# Why a blocked wire needs every visit

A single-channel wire runs past one extra level, attached at a single site. An electron can go straight by, or hop into the level and back any number of times. For non-interacting electrons, the transmission amplitude $t$ can be written as a sum over these visits, which is an expansion in the coupling. The size of the terms is set by $\gamma$, the half-width of the resonance, and by $x$, the electron's energy measured from the level. Each further visit multiplies the previous term by $q=-i\gamma/x$.

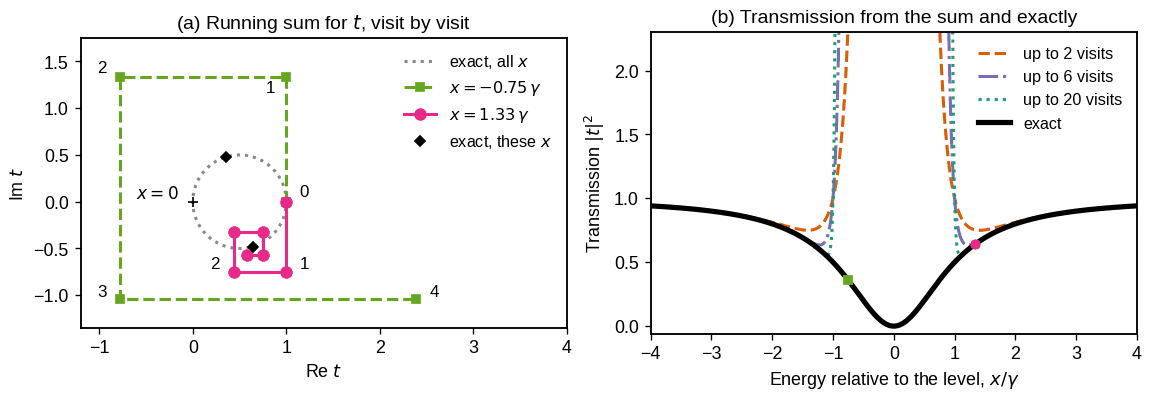

In panel (a), every visit is therefore a right-angle turn, with the step length changed by the factor $\gamma/|x|$. The magenta path winds inwards and the green one outwards. Now lay a ruler on the green path from corner 0 to corner 2, and again from 1 to 3. The lines cross at a black diamond, the exact amplitude for that energy. The divergent sum never approaches its answer, yet four of its corners locate it.

## The equation behind the ruler

The construction works because each partial sum is made from the last by the same rule: multiply by $q$ and add 1. The exact amplitude is the point that this rule leaves in place,

$$t = 1 + q\,t .$$

Distances from that point are multiplied by $|q|$ at each visit. Two visits give $q^2=-(\gamma/x)^2$, a negative number, so corners 0 and 2 lie on opposite sides of $t$, as do 1 and 3. Whether the path shrinks or grows decides if the sum converges. It does not decide if the fixed point exists.

The equation also has a direct physical reading. The amplitude at the contact site is $t$. It consists of the incoming wave, 1, and the wave returned by the level, $qt$. The level responds to the full wave at the site, including what it has itself sent back. This is the simplest case of the Dyson equation, and the reason why transport codes put a self-energy in the denominator of a Green function instead of adding up hops.

It also explains why the wire blocks. As $x\to0$, the response $q$ grows without limit, but flux conservation keeps $|t|\le1$, so the returned wave $qt=t-1$ must stay finite. Only a vanishing $t$ allows that. The returned wave then tends to $-1$ and cancels the incoming one at the contact. The zero is stable for the same reason: a static potential added at the contact site makes the line asymmetric, but the level's response still diverges at $x=0$, and the node stays.

## What a truncated sum does to a spectrum

Panel (b) shows the practical cost of stopping early. Follow the orange curve inwards from the right. It has a shallow minimum on the flank and then climbs where the true transmission falls. Someone given only this curve would report a peak with two side dips, for a level that in fact produces a single dip.

For an even number $N$ of visits, as in all three broken curves, the truncated transmission exceeds the exact one by the fraction $(\gamma/x)^{2(N+1)}$. With two visits this is $1/64$ at $|x|=2\gamma$, which is hard to see on the plot. At the orange minimum, near $|x|=1.4\,\gamma$, it is already about one eighth, although the value there still looks like a respectable probability. A check for transmission above 1 would not catch it.

At $|x|=\gamma$ the fraction equals one, whatever $N$ is. The three broken curves must therefore meet there, at twice the height of the black curve. They meet at 1; half of that is the exact transmission at the half-width, $1/2$. Closer to the level, each longer sum drawn is worse than the shorter one.

Weak coupling offers no escape. Since $\gamma$ is proportional to the square of the coupling, a weaker contact narrows the window in which the expansion fails, but for any nonzero coupling the window remains, with the transmission zero at its centre.